## Appendix: Indium content of a dilute InGaN underlayer from capture and first-order desorption

### Problem

A model InGaN underlayer grows in steady state at a surface temperature of 850 °C. Indium and gallium reach the surface at the rates

- $f$ = 0.05 ML/s for In,
- $g$ = 0.25 ML/s for Ga.

One monolayer (ML) is one metal atom per cation site of the growth plane. The model rests on these premises:

- All arriving Ga is captured and stays.
- All arriving In is captured, and part of it desorbs at the rate $kx$, where $x$ is the In fraction of the surface metal atoms.
- The growing crystal has the same In fraction $x$ as the surface.
- Active nitrogen is in excess, every retained metal atom takes a cation site, and no metal accumulates on the surface.

The desorption coefficient follows $k=\nu\,e^{-E/k_\mathrm{B}T}$, with an assumed prefactor $\nu$ = 10¹³ ML/s and an assumed activation energy $E$ = 2.9 eV. The prefactor is in ML/s because it refers to a full monolayer of In.

Find

(a) the In content $x$ as a function of $f$, $g$ and $k$;

(b) its value, the growth rate and the fraction of the arriving In that desorbs;

(c) the change of $x$ per kelvin at fixed fluxes;

(d) the In flux that gives $x$ = 0.03 at the same temperature and Ga flux.

### Solution

**(a) Formula.** Indium enters the crystal at the rate $f-kx$ and gallium at the rate $g$. The growth rate is their sum,

$$R=f+g-kx. \tag{1}$$

The In fraction of the crystal is the In share of this rate:

$$x=\frac{f-kx}{f+g-kx}. \tag{2}$$

Multiplying by the denominator and collecting terms gives

$$p(x)\equiv kx^2-(f+g+k)x+f=0. \tag{3}$$

For positive $f$, $g$ and $k$, $p(0)=f>0$ and $p(1)=-g<0$. One root therefore lies between 0 and 1. Since $p$ becomes positive again at large $x$, the other root exceeds 1 and cannot be a composition. The smaller root is the content:

$$x=\frac{(f+g+k)-S}{2k},\qquad S=\sqrt{(f+g+k)^2-4kf}. \tag{4}$$

The radicand equals $(k+g-f)^2+4fg$, so it is positive. Multiplying numerator and denominator of (4) by $(f+g+k)+S$ gives the equivalent form

$$x=\frac{2f}{f+g+k+S}, \tag{5}$$

which tends to $f/(f+g)$ as $k\to0$, the content without desorption.

**(b) Values.** The surface temperature is $T$ = 1123.15 K, so $E/k_\mathrm{B}T$ = 29.963 and

$k$ = (10¹³ ML/s) exp(−29.963) = 0.9709 ML/s.

The two terms in the numerator of (4) are

- $f+g+k$ = 1.2709 ML/s,
- $S$ = 1.1921 ML/s.

Their difference, divided by $2k$ = 1.9418 ML/s, gives

**$x$ = 0.0406, or 4.06 % In on the cation sites.**

Without desorption the same fluxes would give $f/(f+g)$ = 0.167.

The desorption rate is $kx$ = 0.0394 ML/s, and (1) gives the growth rate $R$ = 0.261 ML/s. The desorbed fraction of the arriving In is $kx/f$ = 0.788.

The Ga balance provides a check. Gallium makes up the fraction $1-x$ of the crystal, so $R=g/(1-x)$ = 0.261 ML/s, in agreement with (1).

**(c) Temperature dependence.** Differentiating (3) with respect to $k$ at fixed $f$ and $g$ gives

$$x^2-x+\left[2kx-(f+g+k)\right]\frac{\partial x}{\partial k}=0.$$

By (4) the bracket equals $-S$, hence

$$\frac{\partial x}{\partial k}=-\frac{x(1-x)}{S}. \tag{6}$$

With constant $\nu$ and $E$, the rate law gives $dk/dT=kE/(k_\mathrm{B}T^2)$. The chain rule then yields

$$\frac{dx}{dT}=-\frac{x(1-x)}{S}\,\frac{kE}{k_\mathrm{B}T^2}. \tag{7}$$

The ratio $k/S$ is dimensionless and $E/(k_\mathrm{B}T^2)$ has the unit K$^{-1}$. The result is

**$dx/dT$ = −8.46 × 10⁻⁴ K$^{-1}$.**

At fixed fluxes a hotter surface thus lowers the In content, with a local slope of magnitude 0.0846 percentage points per kelvin.

The plot below shows $x$ from (4) against the surface temperature at the fixed fluxes $f$ = 0.05 ML/s and $g$ = 0.25 ML/s, with $\nu$ and $E$ unchanged. On the cool side the content stays close to the value without desorption, $f/(f+g)$; on the hot side it falls toward zero.

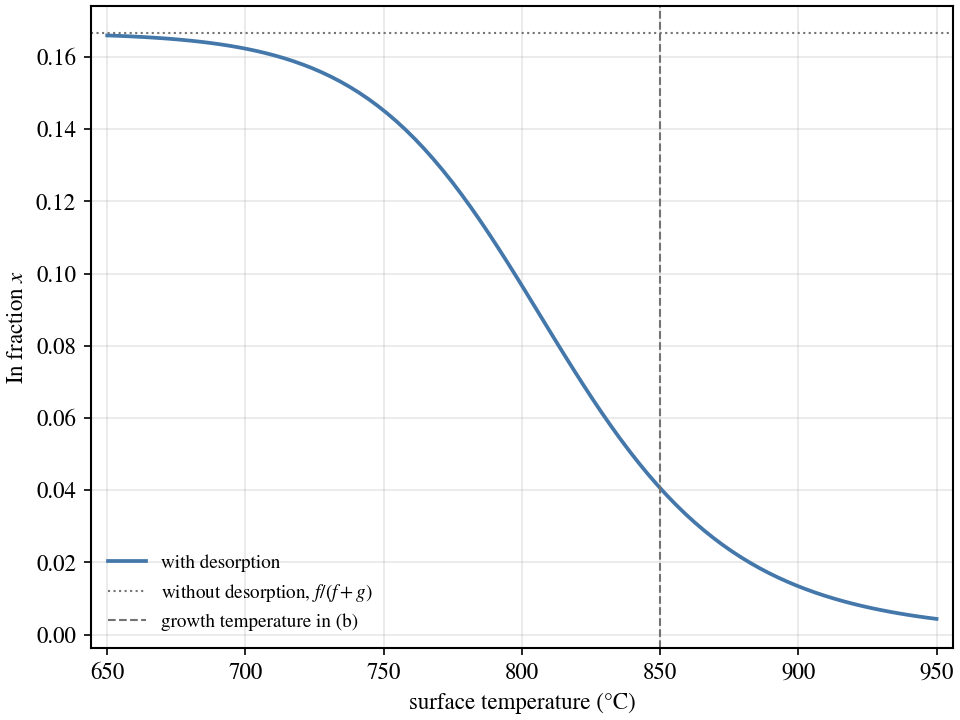

**(d) Flux for a chosen content.** Equation (2) can be rearranged to $(f-kx)(1-x)=gx$, so that

$$f=kx+\frac{gx}{1-x}. \tag{8}$$

The first term replaces the In that desorbs, and the second supplies the In that enters the crystal. For $x$ = 0.03 they are 0.0291 ML/s and 0.00773 ML/s. The required In flux is

**$f$ = 0.0369 ML/s.**

Because $k$ rests on the assumed $\nu$ and $E$, the numerical results in (b) to (d) belong to this model underlayer.